# Shot noise of a pumped Schottky mixer as attenuator noise

**Result.** A Schottky junction with a purely exponential current, ideality factor $\eta$ and physical temperature $T$ is pumped by a periodic voltage of any amplitude. Its shot noise at the mixer's sidebands, correlations included, equals the thermal noise of a passive network with the same admittance matrix at temperature

$$T_a=\frac{\eta T}{2}.$$

If the image and all other unused sidebands are shorted and $L$ is the available conversion loss, the input noise temperature is

$$T_{\rm in}=\frac{\eta T}{2}\,(L-1).$$

## Premises and conventions

1. The junction current is $i=I_{\rm sat}\,e^{qv/\eta k_BT}$, with $q>0$ the elementary charge. The reverse emission current is set to zero.
2. Carriers cross independently and instantaneously, at the mean rate $i_p(t)/q$ set by the pumped current $i_p(t)$.
3. The pump voltage $v_p(t)$ is bounded and has angular frequency $\omega_p$. Signal and noise are small enough for linear response about $v_p(t)$.
4. Series resistance is zero. The junction capacitance is constant and is counted as part of the external circuit.
5. Thermal noise is classical: a termination at temperature $\Theta$ has available power $k_B\Theta B$ in bandwidth $B$.

The intermediate frequency (IF) is $\omega_0$, with $0<\omega_0<\omega_p/2$. The sidebands are

$$\omega_m=\omega_0+m\omega_p,\qquad m=0,\pm1,\pm2,\dots$$

Here $m=0$ is the IF, $m=1$ is the signal in the upper sideband, and $m=-1$ is the image, whose positive frequency is $\omega_p-\omega_0$. Small voltages are written with rms phasors,

$$\delta v(t)=\sqrt2\,\mathrm{Re}\sum_m V_m e^{j\omega_mt},$$

and currents likewise. A current source $J$ in parallel with an admittance $y$ then has available power $|J|^2/(4\,\mathrm{Re}\,y)$.

The loss $L$ is the available signal power at the input divided by the available signal power at the IF output. The temperature $T_{\rm in}$ refers the diode's noise to the signal sideband alone.

## Step 1: the conversion matrix

Differentiating the exponential law at the pumped voltage gives the small-signal conductance

$$g(t)=\left.\frac{di}{dv}\right|_{v_p(t)}=\frac{q}{\eta k_BT}\,i_p(t).$$

Both functions are periodic, so they have Fourier series

$$g(t)=\sum_n G_n e^{jn\omega_pt},\qquad i_p(t)=\sum_n i_n e^{jn\omega_pt},\qquad G_n=\frac{q}{\eta k_BT}\,i_n .$$

Inserting the phasors into $\delta i=g\,\delta v$ and collecting the terms at $\omega_m$ gives

$$I_m=\sum_n Y_{mn}V_n,\qquad Y_{mn}=G_{m-n}.$$

Since $g(t)$ is real, $G_{-n}=G_n^*$, and $Y$ is Hermitian.

Let a finite set of sidebands, including the IF, remain unshorted. Every other sideband has $V_n=0$, so its row and column drop out. From here on, $Y$ means the remaining finite matrix. For any nonzero vector $V$,

$$V^\dagger YV=\Big\langle g(t)\,\Big|\sum_nV_ne^{jn\omega_pt}\Big|^2\Big\rangle>0,$$

where the brackets denote an average over a pump period. The inequality holds because $g(t)>0$ and a nonzero trigonometric polynomial has finitely many zeros in a period. Thus $Y$ is positive definite and is the admittance matrix of a passive network.

## Step 2: the shot-noise matrix

In a short interval $\Delta t$ the number of crossings is Poisson distributed. Its mean and its variance are both $i_p\Delta t/q$. The current fluctuation $\xi$, which is $q/\Delta t$ times the fluctuation of this number, has variance $q\,i_p/\Delta t$. Disjoint intervals are independent, so as $\Delta t\to0$

$$\langle\xi(t)\,\xi(t')\rangle=q\,i_p(t)\,\delta(t-t').$$

Take an observation time $\tau$ that is a whole number of pump periods, with $\omega_0$ a multiple of $2\pi/\tau$. One frequency bin has width $B=1/\tau$. The noise phasor in the bin at $\omega_m$ is

$$N_m=\frac{\sqrt2}{\tau}\int_0^\tau\xi(t)\,e^{-j\omega_mt}\,dt .$$

The delta function removes one of the two time integrals in the correlation:

$$\langle N_mN_n^*\rangle=\frac{2q}{\tau^2}\int_0^\tau i_p(t)\,e^{-j(m-n)\omega_pt}\,dt=2qB\,i_{m-n}.$$

For $m=n$ this is the shot-noise formula $2qB\,i_0$ for the mean current. The elements with $m\ne n$ are the correlations that the pump creates between sidebands.

## Step 3: the equivalent temperature

Step 1 gives $i_{m-n}=(\eta k_BT/q)\,G_{m-n}$. Therefore

$$\langle NN^\dagger\rangle=2\eta k_BT\,B\,Y .$$

The generalised Nyquist theorem (Twiss) states that a passive linear network with admittance matrix $Y$ at uniform temperature $T_a$ has short-circuit noise currents with

$$\langle NN^\dagger\rangle_{\rm th}=2k_BT_aB\,(Y+Y^\dagger).$$

Here $Y=Y^\dagger$, so the right side is $4k_BT_aB\,Y$. The two matrices agree element by element when

$$\boxed{T_a=\frac{\eta T}{2}}$$

The pump waveform enters both matrices through the same coefficients $G_n$ and cancels from $T_a$. The factor $1/2$ comes from comparing $2qi_p$ with $4k_BT_a\,g$, where $g=qi_p/\eta k_BT$.

## Step 4: noise available at the IF

Connect an external admittance $y_m$ to each unshorted sideband $m\neq0$, with $\mathrm{Re}\,y_m\ge0$. Leave the IF port open, so $y_0=0$. A capacitance across the IF port is lossless and leaves the available IF power unchanged, so it may be omitted here.

Define

$$A=Y+\mathrm{diag}(y_m),\qquad Z=A^{-1}.$$

The inverse exists: if $AV=0$, then $0=\mathrm{Re}(V^\dagger AV)\ge V^\dagger YV$, which forces $V=0$.

Let $J$ be the vector of source currents and $N_e$ the noise currents of the terminations. Current balance at each port reads

$$AV=J-N-N_e .$$

**All terminations at $T_a$.** Set $J=0$. The noise of the terminations is independent of the diode's noise, so the covariances add:

$$\langle(N+N_e)(N+N_e)^\dagger\rangle=2k_BT_aB\,(A+A^\dagger).$$

With $ZA=1$ and $A^\dagger Z^\dagger=1$, the voltages satisfy

$$\langle VV^\dagger\rangle=2k_BT_aB\,Z(A+A^\dagger)Z^\dagger=2k_BT_aB\,(Z+Z^\dagger).$$

The IF element is $\langle|V_0|^2\rangle=4k_BT_aB\,\mathrm{Re}\,Z_{00}$. Since $Z_{00}$ is the output impedance, the available power is

$$\frac{\langle|V_0|^2\rangle}{4\,\mathrm{Re}\,Z_{00}}=k_BT_aB .$$

**Separating the diode's share.** A source current $J_m$ at sideband $m$ gives $V_0=Z_{0m}J_m$. The ratio of available powers is therefore

$$\frac1{L_m}=\frac{|Z_{0m}|^2\,\mathrm{Re}\,y_m}{\mathrm{Re}\,Z_{00}} .$$

This expression also gives $1/L_m=0$ for a lossless termination. Each termination at $T_a$ supplies $k_BT_aB/L_m$ to the total. Subtracting these shares leaves the diode's own contribution,

$$P_{\rm diode}=k_BT_aB\Big(1-\sum_{m\ne0}\frac1{L_m}\Big).$$

The diode's noise sources do not depend on the temperatures of the terminations. This expression for $P_{\rm diode}$ therefore holds for terminations at any temperature.

## Step 5: shorted image

With every sideband except the signal and IF shorted, one term remains in the sum. Write $L=L_1$. The input temperature is defined by $k_BT_{\rm in}B/L=P_{\rm diode}$, so

$$\boxed{T_{\rm in}=T_aL\left(1-\frac1L\right)=\frac{\eta T}{2}(L-1)}$$

Because $Y$ is positive definite, $P_{\rm diode}>0$. Hence $L>1$.

To calculate $L$, order the ports as IF, signal and write $y_1=G_s+jB_s$, with $G_s>0$ and $G_1\ne0$:

$$A=\begin{pmatrix}G_0&G_1^*\\G_1&G_0+y_1\end{pmatrix},\qquad
Z_{00}=\frac{G_0+y_1}{\det A},\qquad Z_{01}=-\frac{G_1^*}{\det A},$$

where $\det A=G_0(G_0+y_1)-|G_1|^2$. Taking the real part of $Z_{00}$ gives

$$\mathrm{Re}\,Z_{00}=\frac{G_0|G_0+y_1|^2-|G_1|^2(G_0+G_s)}{|\det A|^2}.$$

Substitution into the loss formula of Step 4 yields

$$L=\frac{G_0|G_0+y_1|^2-|G_1|^2(G_0+G_s)}{|G_1|^2G_s}.$$

If the external circuit tunes out the junction capacitance at the signal frequency, $B_s=0$ and

$$L=\frac{(G_0+G_s)\big[G_0(G_0+G_s)-|G_1|^2\big]}{|G_1|^2G_s}.$$

**The image termination changes the formula.** If the image is resistively terminated and has the same available loss $L$ as the signal, while the remaining sidebands are shorted, two equal terms are subtracted in Step 4. The diode then contributes $T_{\rm in}=T_a(L-2)$. Noise from the image termination is an additional input and is not part of this temperature.

## Numerical illustration: a mixer at 300 GHz

Consider a model InGaAs low-barrier Schottky junction at 300 K. The signal is at 300 GHz and the IF is 5 GHz. With the signal in the upper sideband, the pump is at 295 GHz and the shorted image at 290 GHz.

The assumed model parameters are:

- ideality factor $\eta=$ 1.2;
- mean pumped current $i_0=$ 0.3 mA;
- sinusoidal pump amplitude $V_p=$ 0.15 V at the junction;
- source resistance $1/G_s=$ 200 Ω at the junction, with its capacitance tuned out at the signal frequency.

For $v_p=V_b+V_p\cos\omega_pt$, where $V_b$ is the bias that gives the stated mean current, define $x=qV_p/(\eta k_BT)=$ 4.84. The Fourier coefficients of $e^{x\cos\theta}$ are the modified Bessel functions $\mathcal I_n(x)$, so

$$G_0=\frac{q\,i_0}{\eta k_BT},\qquad \frac{G_1}{G_0}=\frac{\mathcal I_1(x)}{\mathcal I_0(x)} .$$

These give $1/G_0=$ 103 Ω and $G_1/G_0=$ 0.889. The tuned-source formula gives $L=$ 2.69, or 4.30 dB. The IF output resistance is $Z_{00}=$ 216 Ω.

The equivalent attenuator temperature is $T_a=$ 180 K, and therefore

$$T_{\rm in}=T_a(L-1),$$

which equals **304.7 K**.

The same value follows directly from the shot noise in time, without using $T_a$. The IF noise voltage is $-(Z_{00}N_0+Z_{01}N_1)$. Inserting the integrals for $N_0$ and $N_1$ and dividing the available noise power by $k_BB/L$ gives

$$T_{\rm in}=\frac{qL}{2k_BZ_{00}}\Big\langle i_p(t)\,\big|Z_{00}+Z_{01}e^{-j\omega_pt}\big|^2\Big\rangle .$$

Numerical integration over one pump period gives 304.7 K.

Each curve of $T_{\rm in}$ against the source resistance $1/G_s$ has a minimum, which becomes lower and moves to higher resistance as the pump amplitude $V_p$ grows. The image is shorted and the source tuned, with $i_0=$ 0.3 mA, $\eta=$ 1.2 and $T=$ 300 K held fixed. The horizontal line marks $T_a$, which is the same for all three amplitudes.

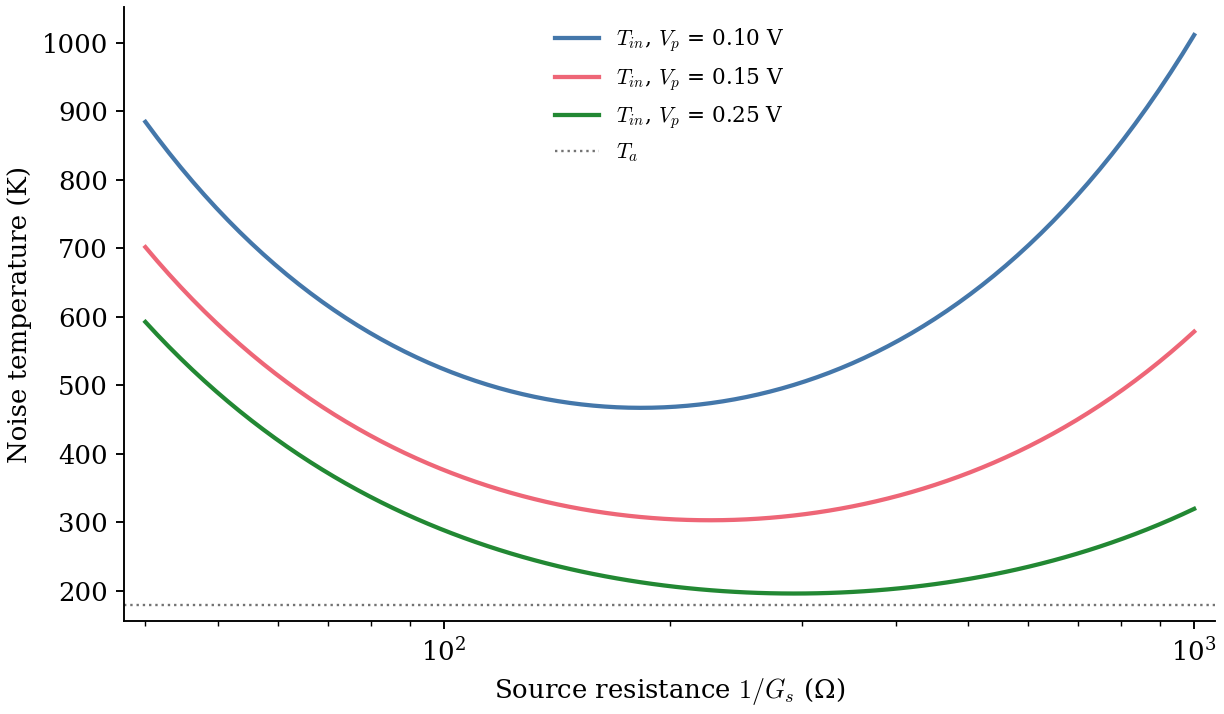

